# Spin-resolved density response and the spin-stiffness theorem

## Statement

### System and conventions

The system is a three-dimensional electron gas of mean density $n$ at zero temperature, in a uniform neutralising background and in the thermodynamic limit. The electrons occupy one isotropic parabolic band of mass $m_b$. They repel each other with the potential energy $C/r$, where $C=q_e^2/(4\pi\varepsilon_0\kappa)$, $q_e$ is the elementary charge and $\kappa$ is the background dielectric constant. The Hamiltonian $H_0$ contains no spin operator. The gas is paramagnetic: its ground state is a uniform, nondegenerate spin singlet.

The Fermi wave number, the Fermi energy and the density of states per volume at the Fermi level, counting both spins, are

$$k_F=(3\pi^2n)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m_b},\qquad N_0=\frac{m_bk_F}{\pi^2\hbar^2}=\frac{3n}{2E_F}.$$

With the effective Bohr radius $a_*=\hbar^2/(m_bC)$, the density parameter is $r_s=(3/4\pi n)^{1/3}/a_*$. Then $k_Fa_*=1/(\alpha r_s)$, where $\alpha=(4/9\pi)^{1/3}$ = 0.521.

The index $s=+1$ or $-1$ labels spin up or down along $z$. The spin densities $n_s$ give the total density $n=n_\uparrow+n_\downarrow$, the spin density $m=n_\uparrow-n_\downarrow$ and the polarisation $\zeta=m/n$. A magnetic field $B$ along $z$ couples to the spins, and its orbital coupling is left out. With $\gamma=g\mu_B/2$, where $g$ is the g-factor and $\mu_B$ the Bohr magneton, an electron of spin $s$ has the external potential energy

$$v_s=v+sw,\qquad w=\gamma B,$$

where $v$ is a spin-independent perturbation. The magnetisation is $M=-\gamma m$. The uniform static spin susceptibility is the equilibrium slope $\chi_S=dM/dB$ at $B=0$, so that $\mu_0\chi_S$ is a pure number in SI units.

For perturbations proportional to $\exp(i\mathbf q\cdot\mathbf r-i\omega t)$, the retarded response functions are defined by

$$\delta n_s=\sum_{s'}\chi_{ss'}(q,\omega)\,v_{s'},$$

$$\delta n=\chi_{nn}v+\chi_{nm}w,\qquad \delta m=\chi_{mn}v+\chi_{mm}w.$$

Finally, $e(\zeta)$ is the lowest energy per electron among uniform states of density $n$ and polarisation $\zeta$ in zero field. It is written $e=t+e_{xc}$, where $t$ is the kinetic energy per electron of the noninteracting gas and $e_{xc}$ is the exchange-correlation energy. Primes on these functions denote derivatives with respect to $\zeta$ at fixed $n$. The **spin stiffness** is $e''(0)$, and it is taken to be positive.

### Results

**Spin sums.** The density and spin channels decouple at every $q$ and $\omega$:

$$\begin{aligned}\chi_{nn}&=\sum_{ss'}\chi_{ss'}=2(\chi_{\uparrow\uparrow}+\chi_{\uparrow\downarrow}),\\ \chi_{mm}&=\sum_{ss'}ss'\chi_{ss'}=2(\chi_{\uparrow\uparrow}-\chi_{\uparrow\downarrow}),\\ \chi_{nm}&=\chi_{mn}=0.\end{aligned}\tag{1}$$

**Spin-stiffness theorem.** The susceptibility is inversely proportional to the stiffness:

$$\chi_S=-\gamma^2\lim_{q\to0}\chi_{mm}(q,0)=\frac{n\,(g\mu_B/2)^2}{e''(0)}.\tag{2}$$

**Enhancement.** In terms of the Pauli susceptibility $\chi_P$ of the noninteracting gas,

$$\frac{\chi_P}{\chi_S}=1+\frac{3}{2E_F}\,e_{xc}''(0),\qquad \chi_P=\gamma^2N_0.\tag{3}$$

**Exchange approximation.** Let the states be restricted to Slater determinants of plane waves that fill one Fermi sphere for each spin. Then

$$\frac{\chi_P}{\chi_S}=1-x,\qquad x=\frac{\alpha r_s}{\pi}.\tag{4}$$

The unpolarised state is the lowest of these determinants for $x<x_B=\tfrac25(1+2^{1/3})$, that is, for $r_s$ below 5.45.

### Values for two model systems

The table applies Eq. (4) to a model doped semiconductor with one conduction valley and to a model Stoner-enhanced contact metal. The densities, band masses and dielectric constants are assumed parameters, as is $g$ = 2 for both. The results belong to these models in the exchange approximation.

| Quantity | Model semiconductor | Model metal |
|---|---|---|
| $n$ in cm⁻³ (assumed) | 10¹⁹ | 4 × 10²² |
| $m_b$ in free-electron masses (assumed) | 0.2 | 1.5 |
| $\kappa$ (assumed) | 10 | 1 |
| $E_F$ in eV | 0.0846 | 2.84 |
| $r_s$ | 1.09 | 5.14 |
| $x$ | 0.180 | 0.853 |
| $\mu_0\chi_P$ | 1.20 × 10⁻⁷ | 1.42 × 10⁻⁵ |
| $\chi_S/\chi_P$ | 1.22 | 6.79 |
| $\mu_0\chi_S$ | 1.46 × 10⁻⁷ | 9.67 × 10⁻⁵ |

Both models satisfy $x<x_B$. Exchange cancels 18 percent of the kinetic stiffness in the semiconductor and 85 percent in the metal.

## Derivation A: symmetry and energy minimisation

### A1. Spin reversal

Insert $v_{s'}=v+s'w$ into the definition of $\chi_{ss'}$, and form $\delta n=\sum_s\delta n_s$ and $\delta m=\sum_s s\,\delta n_s$. The coefficients of $v$ and $w$ are

$$\chi_{nn}=\sum_{ss'}\chi_{ss'},\quad \chi_{nm}=\sum_{ss'}s'\chi_{ss'},\quad \chi_{mn}=\sum_{ss'}s\chi_{ss'},\quad \chi_{mm}=\sum_{ss'}ss'\chi_{ss'}.$$

A rotation of all spins by $\pi$ about an axis perpendicular to $z$ leaves $H_0$ and the singlet ground state unchanged. It interchanges $n_\uparrow$ with $n_\downarrow$ and $v_\uparrow$ with $v_\downarrow$, so

$$\chi_{ss'}=\chi_{-s,-s'}.$$

Under the relabelling $(s,s')\to(-s,-s')$ each mixed sum turns into its own negative and therefore vanishes. In the other two sums the four terms are equal in pairs. This proves Eq. (1). The same rotation shows that $e(-\zeta)=e(\zeta)$, and hence $e'(0)=0$.

### A2. Minimum in a uniform field

A uniform field adds $w(N_\uparrow-N_\downarrow)$ to the Hamiltonian, where $N_s$ is the number of electrons of spin $s$. This term commutes with $H_0$ and is a constant among states of given $\zeta$. The lowest energy per electron at that polarisation is therefore

$$e(\zeta)+w\zeta,$$

and the equilibrium polarisation minimises this expression on $-1\le\zeta\le1$.

Let $e(\zeta)$ be continuous, with its single global minimum at $\zeta=0$, and twice continuously differentiable near that point. Outside any neighbourhood of zero, $e(\zeta)-e(0)$ exceeds a positive constant, while $|w\zeta|\le|w|$. The minimising polarisation thus tends to zero with $w$, and for small $w$ it obeys $e'(\zeta)=-w$. To first order,

$$\zeta=-\frac{w}{e''(0)},\qquad M=-\gamma n\zeta=\frac{n\gamma^2}{e''(0)}\,B.\tag{5}$$

Hence $\chi_S=n\gamma^2/e''(0)$, which is the stiffness formula of Eq. (2).

### A3. Kinetic stiffness

Define $p_\pm=(1\pm\zeta)^{1/3}$. Since $n_s=n(1+s\zeta)/2=k_s^3/(6\pi^2)$, the two Fermi spheres have radii $k_\uparrow=k_Fp_+$ and $k_\downarrow=k_Fp_-$. Each holds a mean kinetic energy of $\tfrac35\hbar^2k_s^2/(2m_b)$ per electron. Weighting by $n_s/n$ gives

$$t(\zeta)=\frac{3}{10}E_F\left(p_+^5+p_-^5\right).$$

For any exponent $\nu$, the second derivative of $(1+\zeta)^\nu+(1-\zeta)^\nu$ at zero is $2\nu(\nu-1)$. With $\nu=5/3$ this is $20/9$, so

$$t''(0)=\tfrac23E_F.\tag{6}$$

Equation (5) applied to the noninteracting gas gives $\chi_P=3n\gamma^2/(2E_F)=\gamma^2N_0$. The ratio of the susceptibilities is the inverse ratio of the stiffnesses:

$$\frac{\chi_P}{\chi_S}=\frac{t''(0)+e_{xc}''(0)}{t''(0)}=1+\frac{3}{2E_F}\,e_{xc}''(0).$$

This is Eq. (3).

### A4. Exchange stiffness

In a plane-wave determinant the Hartree energy cancels against the background. The remaining interaction energy is the exchange energy, which couples equal spins through the one-particle density matrix

$$\rho_s(r)=\int_{k<k_s}\frac{d^3k}{(2\pi)^3}\exp(i\mathbf k\cdot\mathbf r)=3n_s\frac{j_1(k_sr)}{k_sr}.$$

Here $j_l$ denotes a spherical Bessel function. The exchange energy per volume is

$$ne_x=-\frac12\sum_s\int d^3r\,\frac{C}{r}\,\rho_s(r)^2=-18\pi C\sum_s\frac{n_s^2}{k_s^2}\int_0^\infty\frac{j_1(u)^2}{u}\,du.$$

The relations $dj_0/du=-j_1$ and $dj_1/du=j_0-2j_1/u$ give

$$\frac{d}{du}\left(j_0^2+j_1^2\right)=-\frac{4j_1^2}{u}.$$

The bracket falls from 1 at the origin to 0 at infinity, so the integral equals $1/4$. Therefore

$$ne_x=-\frac{C}{8\pi^3}\sum_sk_s^4,\qquad e_x(\zeta)=-\frac{3Ck_F}{8\pi}\left(p_+^4+p_-^4\right).$$

With $\nu=4/3$ the factor $2\nu(\nu-1)$ is $8/9$, and

$$e_x''(0)=-\frac{Ck_F}{3\pi},\qquad \frac{3}{2E_F}\,e_x''(0)=-\frac{1}{\pi k_Fa_*}=-\frac{\alpha r_s}{\pi}.\tag{7}$$

Putting $e_{xc}=e_x$ in Eq. (3) gives Eq. (4).

### A5. Range of the paramagnetic minimum

Step A2 requires the global minimum to lie at $\zeta=0$. In the exchange approximation, $Ck_F/(\pi E_F)=2x$, so

$$\frac{e(\zeta)}{E_F}=\frac{3}{10}\left(p_+^5+p_-^5\right)-\frac{3x}{4}\left(p_+^4+p_-^4\right),$$

$$\frac{e'(\zeta)}{E_F}=(p_+-p_-)\left[\frac{p_++p_-}{2}-x\right].$$

On $0<\zeta\le1$ the first factor is positive. The mean $(p_++p_-)/2$ decreases monotonically from 1, because the cube root is concave. For $x<1$ the energy therefore rises from $\zeta=0$ and has at most one further turning point, a maximum. It remains to compare the end points:

$$\frac{e(1)-e(0)}{E_F}=\frac32\left(2^{1/3}-1\right)\left[\frac25\left(1+2^{1/3}\right)-x\right].$$

The unpolarised state is the lower one for $x<x_B$, where $x_B$ = 0.904. As $x$ approaches this bound, the enhancement $\chi_S/\chi_P$ rises to 10.4.

The energy difference $[e(\zeta)-e(0)]/E_F$ in the exchange approximation is plotted against $\zeta$ at fixed density for four values of $x$, from that of the model metal, $x$ = 0.853, up to $x=1$. The curvature at $\zeta=0$, which is proportional to $1/\chi_S$, decreases as $x$ grows but vanishes only at $x=1$. The fully polarised states already reach the energy of the unpolarised state at $x=x_B$, so for $x_B<x<1$ the minimum at $\zeta=0$ is only a local one.

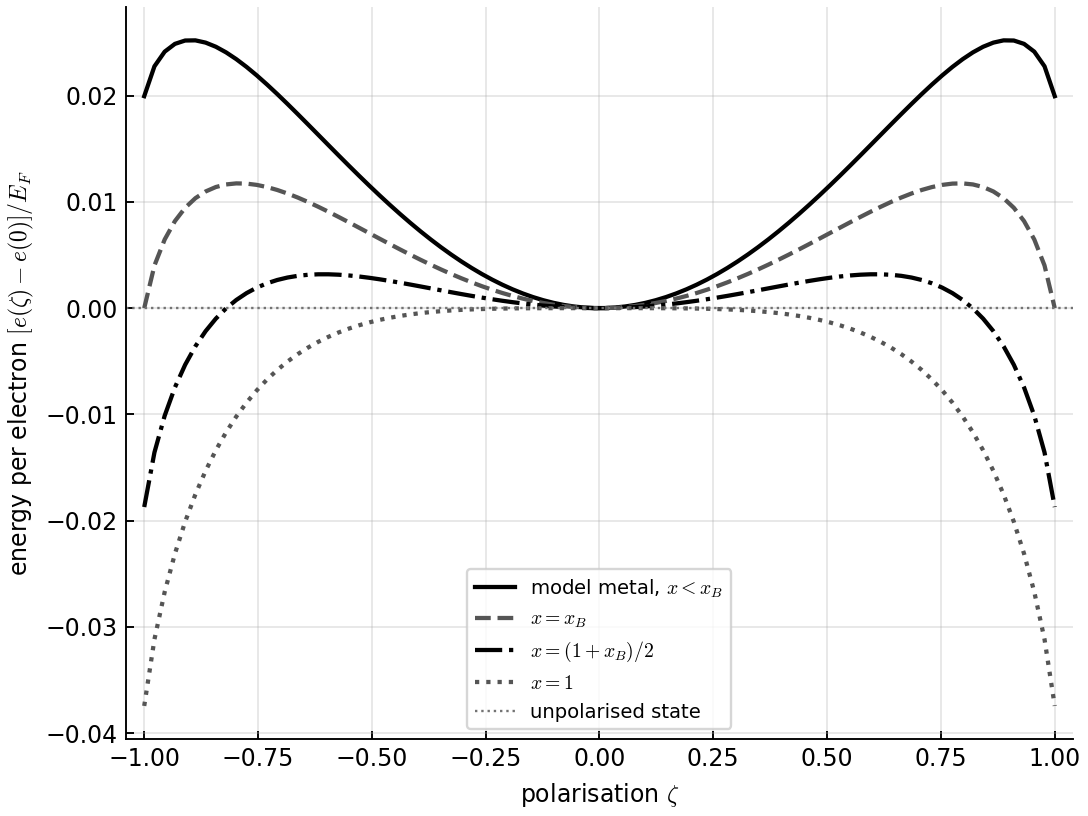

## Derivation B: response equations

### B1. Kubo formula and spin selection rules

For a gas in a volume $\Omega$, define the operators

$$\hat n_{\mathbf q}=\sum_i\exp(-i\mathbf q\cdot\mathbf r_i),\qquad \hat m_{\mathbf q}=\sum_i\sigma_{z,i}\exp(-i\mathbf q\cdot\mathbf r_i),$$

where $\sigma_{z,i}$ is the Pauli matrix of electron $i$. The density of spin $s$ is $\hat n_{\mathbf qs}=(\hat n_{\mathbf q}+s\hat m_{\mathbf q})/2$. The Kubo formula gives the response of a density $X$ to a potential that couples to a density $Y$:

$$\chi_{XY}=\frac1\Omega\sum_{j\ne0}\left[\frac{\langle0|\hat X_{\mathbf q}|j\rangle\langle j|\hat Y_{-\mathbf q}|0\rangle}{\hbar\omega-E_{j0}+i0}-\frac{\langle0|\hat Y_{-\mathbf q}|j\rangle\langle j|\hat X_{\mathbf q}|0\rangle}{\hbar\omega+E_{j0}+i0}\right].\tag{8}$$

The states $|j\rangle$ are eigenstates of $H_0$ with excitation energies $E_{j0}$. They can be chosen with definite total spin $S$, since $H_0$ commutes with the total spin.

The operator $\hat n_{\mathbf q}$ is a scalar in spin space, and $\hat m_{\mathbf q}$ is a component of a vector. By the Wigner–Eckart theorem, the first connects the singlet ground state to states with $S=0$ and the second connects it to states with $S=1$. No intermediate state is reached by both, so $\chi_{nm}=\chi_{mn}=0$ term by term. Equation (8) is bilinear in its two operators, and consequently

$$\chi_{ss'}=\tfrac14\left(\chi_{nn}+ss'\chi_{mm}\right).\tag{9}$$

Summing Eq. (9) over $s$ and $s'$, once with weight 1 and once with weight $ss'$, gives Eq. (1).

### B2. Kohn–Sham equations for the two channels

Let the perturbed spin densities be reproduced by noninteracting electrons in local, spin-dependent Kohn–Sham potentials. The unperturbed Kohn–Sham system is the free gas. Its response is diagonal in spin and equals $\chi_0/2$ for each spin, where $\chi_0(q,\omega)$ is the Lindhard function.

The change of the Kohn–Sham potential consists of the external, Hartree and exchange-correlation parts. With $U_q=4\pi C/q^2$ and the kernel $f_{ss'}(q,\omega)=\delta v_{xc,s}/\delta n_{s'}$,

$$\delta n_s=\frac{\chi_0}{2}\left[v_s+\sum_{s'}\left(U_q+f_{ss'}\right)\delta n_{s'}\right].\tag{10}$$

This equation says that the matrix $U_q+f_{ss'}$ equals $(2/\chi_0)\delta_{ss'}$ minus the inverse of the matrix $\chi_{ss'}$. By Eq. (9) it follows that $f_{\uparrow\uparrow}=f_{\downarrow\downarrow}$ and $f_{\uparrow\downarrow}=f_{\downarrow\uparrow}$. Define

$$f_\pm=\tfrac12\left(f_{\uparrow\uparrow}\pm f_{\uparrow\downarrow}\right).$$

The sum and the difference of Eq. (10) for the two spins are

$$\delta n=\chi_0\left[v+(U_q+f_+)\,\delta n\right],\qquad \delta m=\chi_0\left[w+f_-\,\delta m\right].$$

The Hartree potential is the same for both spins and has dropped out of the difference. Solving the two equations gives

$$\frac1{\chi_{nn}}=\frac1{\chi_0}-U_q-f_+,\qquad \frac1{\chi_{mm}}=\frac1{\chi_0}-f_-.\tag{11}$$

### B3. Static long-wavelength limit

For free electrons at $\omega=0$, Eq. (8) becomes a principal-value integral over the Fermi sphere:

$$\chi_0(q,0)=-\frac{8m_b}{\hbar^2}\,\mathcal P\!\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,\frac{1}{q^2+2\mathbf k\cdot\mathbf q}.$$

With $z=q/(2k_F)$ and $u=k/k_F$, the angular and then the radial integration give

$$\chi_0(q,0)=-\frac{N_0}{2z}\int_0^1u\ln\left|\frac{u+z}{u-z}\right|du=-N_0\left[\frac12+\frac{1-z^2}{4z}\ln\left|\frac{1+z}{1-z}\right|\right].$$

The last logarithm behaves as $2z$ for small $z$, so $\chi_0\to-N_0$.

The static kernel is the second functional derivative of the exchange-correlation energy. Take its long-wavelength limit to be finite and equal to the corresponding derivative for the uniform gas:

$$\lim_{q\to0}f_{ss'}(q,0)=\frac{\partial^2(ne_{xc})}{\partial n_s\,\partial n_{s'}}.\tag{12}$$

At fixed $n$, the relation $n_s=(n+sm)/2$ gives $\partial/\partial m=\tfrac12\sum_ss\,\partial/\partial n_s$. Since $f_-=\tfrac14\sum_{ss'}ss'f_{ss'}$,

$$\lim_{q\to0}f_-(q,0)=\frac{\partial^2(ne_{xc})}{\partial m^2}=\frac{e_{xc}''(0)}{n}.$$

Equation (11) then yields

$$-\lim_{q\to0}\frac1{\chi_{mm}(q,0)}=\frac1{N_0}+\frac{e_{xc}''(0)}{n}.\tag{13}$$

On this route the susceptibility is the ratio $M/B=-\gamma^2\chi_{mm}$ for a static field whose wavelength tends to infinity. Without interaction it is $\gamma^2N_0=\chi_P$. Multiplying Eq. (13) by $N_0=3n/(2E_F)$ gives Eq. (3).

The first term of Eq. (13) is itself a stiffness. The derivative of the kinetic energy density $nt$ with respect to $n_s$ is the Fermi energy of spin $s$. That energy changes with $n_s$ at the rate $2/N_0$, the inverse of the density of states of one spin. Thus

$$\frac{t''(0)}{n}=\frac{\partial^2(nt)}{\partial m^2}=\frac14\sum_s\frac{2}{N_0}=\frac1{N_0}.$$

The right side of Eq. (13) is therefore $e''(0)/n$, which proves Eq. (2).

Two consequences follow. First, with the Stoner parameter defined as $I=-e_{xc}''(0)/n$, Eq. (13) takes the Stoner form

$$\chi_S=\frac{\chi_P}{1-IN_0}.$$

Second, $U_q$ diverges as $q\to0$ while $\chi_0$ and $f_+$ stay finite, so the static $\chi_{nn}$ tends to zero. Equation (9) then gives $\chi_{\uparrow\uparrow}\to-\chi_S/(4\gamma^2)$ and $\chi_{\uparrow\downarrow}\to+\chi_S/(4\gamma^2)$. A slowly varying potential applied to one spin thus displaces the two spin densities by equal and opposite amounts.

### B4. Exchange from the Fermi-surface response

The exchange result follows from the Hartree–Fock one-particle equations without evaluating a total energy. Replace the Fourier transform of the interaction by $U(p)=4\pi C/(p^2+\lambda^2)$, with $\lambda\to0$ at the end. In a uniform field the one-particle energies are

$$E_s(k)=\frac{\hbar^2k^2}{2m_b}+sw+\Sigma_s(k),\qquad \Sigma_s(k)=-\int_{k'<k_s}\frac{d^3k'}{(2\pi)^3}\,U(|\mathbf k-\mathbf k'|).$$

Equilibrium requires a common Fermi level, $E_\uparrow(k_\uparrow)=E_\downarrow(k_\downarrow)$. At fixed density and to first order, the radii are $k_s=k_F+s\,\delta k$, and $\delta m=k_F^2\,\delta k/\pi^2$.

Let $c$ be the cosine of the angle between two points of the Fermi surface, so that their separation obeys $p^2=2k_F^2(1-c)$. Write $\langle\cdots\rangle=\tfrac12\int_{-1}^1\cdots\,dc$. Besides the Zeeman term $sw$, the energy $E_s(k_s)$ changes in three ways.

1. The kinetic energy changes by $s\,\delta k\,\hbar^2k_F/m_b$.
2. The occupied sphere gains a shell of signed thickness $s\,\delta k$. This changes the self-energy by $-s\,\delta k\,k_F^2\langle U\rangle/(2\pi^2)$.
3. The point at which the self-energy is evaluated moves radially by $s\,\delta k$. This is equivalent to shifting the sphere in the opposite direction, which adds a shell of signed thickness $-s\,\delta k\,c$. The change is $+s\,\delta k\,k_F^2\langle Uc\rangle/(2\pi^2)$.

All four contributions are odd in $s$, so the two Fermi levels agree when their sum vanishes:

$$w+\delta k\left[\frac{\hbar^2k_F}{m_b}-\frac{k_F^2}{2\pi^2}\langle U(1-c)\rangle\right]=0.$$

Expressing $\delta k$ through $\delta m$ gives

$$\frac{\gamma^2}{\chi_S}=-\frac{w}{\delta m}=\frac1{N_0}-\frac12\langle U(1-c)\rangle.\tag{14}$$

With $u=(1-c)/2$ and $y=\lambda^2/(4k_F^2)$, the average is

$$\langle U(1-c)\rangle=\frac{2\pi C}{k_F^2}\int_0^1\frac{u\,du}{u+y}=\frac{2\pi C}{k_F^2}\left[1-y\ln\left(1+\frac1y\right)\right].$$

The last bracket tends to 1 as $\lambda\to0$. Multiplying Eq. (14) by $N_0$ gives

$$\frac{\chi_P}{\chi_S}=1-\frac{\pi CN_0}{k_F^2}=1-\frac{1}{\pi k_Fa_*}=1-\frac{\alpha r_s}{\pi},$$

which is Eq. (4). The Stoner parameter of this approximation is $I=\pi C/k_F^2$. It equals $-e_x''(0)/n$ as given by Eq. (7).

## What each route assumes

### Shared premises

Both routes take zero temperature, a uniform unpolarised reference state, a spin-independent $H_0$, and a field that acts through the Zeeman term in linear order. Both require $e''(0)>0$ for a finite, positive susceptibility. The parabolic band in three dimensions fixes the coefficient $3/(2E_F)$ in Eq. (3). The Coulomb form of the interaction and the restriction to plane-wave determinants fix the term $\alpha r_s/\pi$ in Eq. (4).

### Route A

- **Spin reversal.** Equation (1) is obtained from invariance under a single spin rotation by $\pi$. The proof therefore holds for any uniform reference state with that invariance.
- **Equilibrium among polarisations.** The Hamiltonian conserves $N_\uparrow-N_\downarrow$, and the minimum in A2 is taken over all its values. The thermodynamic limit makes $\zeta$ a continuous variable.
- **A smooth global minimum.** The function $e(\zeta)$ is continuous, has its single global minimum at $\zeta=0$, and is twice continuously differentiable there. In the exchange approximation this requires $x<x_B$.

Step A2 uses neither the band shape nor the form of the interaction, so Eq. (5) holds for any spin-independent Hamiltonian whose $e(\zeta)$ meets these conditions.

### Route B

- **Full spin-rotation symmetry.** The selection rules of B1 use the singlet ground state and the conservation of total spin.
- **Kohn–Sham representability.** The perturbed densities are those of a noninteracting system, the exchange-correlation potential is differentiable in them, and the response matrices can be inverted at $q\ne0$.
- **A regular static kernel.** Equation (12) is a premise. It makes the long-wavelength response of B3 equal to the uniform-field response of A2.
- **Order of limits.** The thermodynamic limit and $\omega\to0$ are taken before $q\to0$. At $q=0$ the operator $\hat m_{\mathbf q}$ is proportional to the total $S_z$ and annihilates the singlet. Equation (8) then gives $\chi_{mm}(0,\omega)=0$, so the opposite order yields zero.
- **A common Fermi level and a regulated interaction.** Step B4 lets electrons pass between the two spheres. The average $\langle U\rangle=(\pi C/k_F^2)\ln(1+1/y)$ diverges as $\lambda\to0$, so the two self-energy changes are added before that limit is taken.

Step B4 linearises about the unpolarised state and makes no comparison with other polarisations. Its result is finite and positive for all $x<1$, and it diverges at $r_s=\pi/\alpha$ = 6.03. By A5, for $r_s$ between 5.45 and 6.03 it is the susceptibility of a local minimum that lies above the fully polarised determinant. For $r_s$ below 5.45 the unpolarised determinant is the lowest, and both routes give the equilibrium susceptibility of the exchange approximation.